Dear colleague,

The fringes in your ultraviolet cure can be solved in closed form with four wave amplitudes: one reflected into the air, two in the film and one in the metal. I use a model porous oxide film on a model metal, so the numbers belong to the model and not to porous silica or tungsten.

**Premises.** Light of vacuum wavelength $\lambda$ = 193 nm falls normally on a uniform, nonmagnetic film of thickness $d$ = 200 nm. The film has an assumed real index $n$ = 1.3. The metal is thick and nonmagnetic, with index $N=n_s+i\kappa_s$, where $n_s$ = 1.2 and $\kappa_s$ = 2.4 are assumed. The air has index 1. Time dependence is $e^{-i\omega t}$, and $z$ is the height above the metal.

Cure is a one-photon process with rate proportional to $|E(z)|^2$. Weak absorption means leading order in the film's absorption coefficient at fixed $d$, so $E$ is the field of the lossless film.

**Solution.** Let the incident wave have unit amplitude at the top surface and let $k=2\pi n/\lambda$. In the film

$$E(z)=A\,e^{-ikz}+B\,e^{ikz}.$$

Let $\rho$ and $t$ be the amplitudes of the reflected wave at $z=d$ and of the metal wave at $z=0$. Continuity of $E$ and $dE/dz$ gives

$$1+\rho=Ae^{-ikd}+Be^{ikd},\qquad 1-\rho=n\left(Ae^{-ikd}-Be^{ikd}\right),$$

$$A+B=t,\qquad n(A-B)=Nt.$$

The second pair fixes the ratio of the two film waves, and the sum of the first pair then fixes $A$:

$$r=\frac BA=\frac{n-N}{n+N},\qquad A=\frac{2}{(1+n)e^{-ikd}+(1-n)\,r\,e^{ikd}}.$$

Write $r=\sqrt R\,e^{i\varphi}$. Then

$$|E(z)|^2=|A|^2\left[1+R+2\sqrt R\cos(2kz+\varphi)\right].$$

The top surface and the thickness enter through $|A|^2$, which does not depend on $z$. Maxima lie where $2kz+\varphi=2\pi m$ with integer $m$, and minima lie midway between them. Hence, for $0<R<1$ and a film that contains the extrema,

$$\Delta z=\frac{\lambda}{2n},\qquad \frac{\text{rate}_{\max}}{\text{rate}_{\min}}=\left(\frac{1+\sqrt R}{1-\sqrt R}\right)^2.$$

**Numbers.** The model has $R$ = 0.480 and $\varphi$ = −2.29 rad. Its maxima lie 27.1 nm, 101 nm and 176 nm above the metal. The table compares a numerical solution of the four boundary equations, with its extrema located by search, with the general formulas.

Three equally high maxima stand within the film. The curve shows $|E(z)|^2$, to which the cure rate is proportional, from the metal to the top surface for an incident wave of unit amplitude, with $\lambda$ = 193 nm, $d$ = 200 nm, $n$ = 1.3, $n_s$ = 1.2 and $\kappa_s$ = 2.4 held fixed.

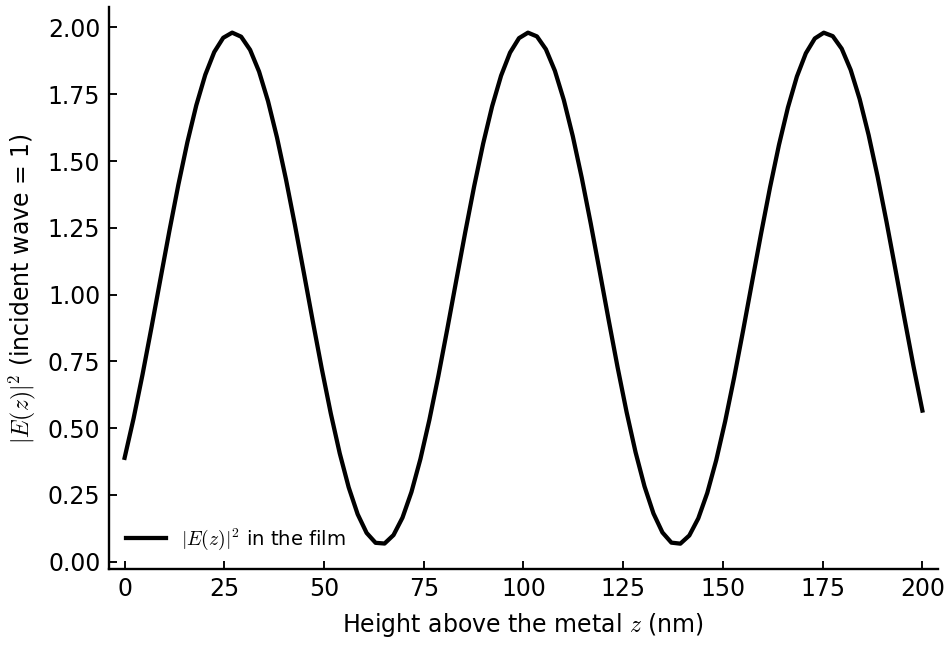

| Quantity | Four-amplitude solution | General formula |
|---|---|---|
| Spacing of maxima (nm) | 74.2 | 74.2 |
| Maximum-to-minimum rate ratio | 30.4 | 30.4 |

**Which reflectance to use.** $R$ belongs to the film–metal interface, with light arriving from inside the film. The same metal bare in air has reflectance $|(1-N)/(1+N)|^2$ = 0.547. Put into the ratio formula, that value would give 44.7 and so overstate the modulation in this model. To predict your fringes, please determine $n$ and $N$ at the cure wavelength and calculate $R$ from them.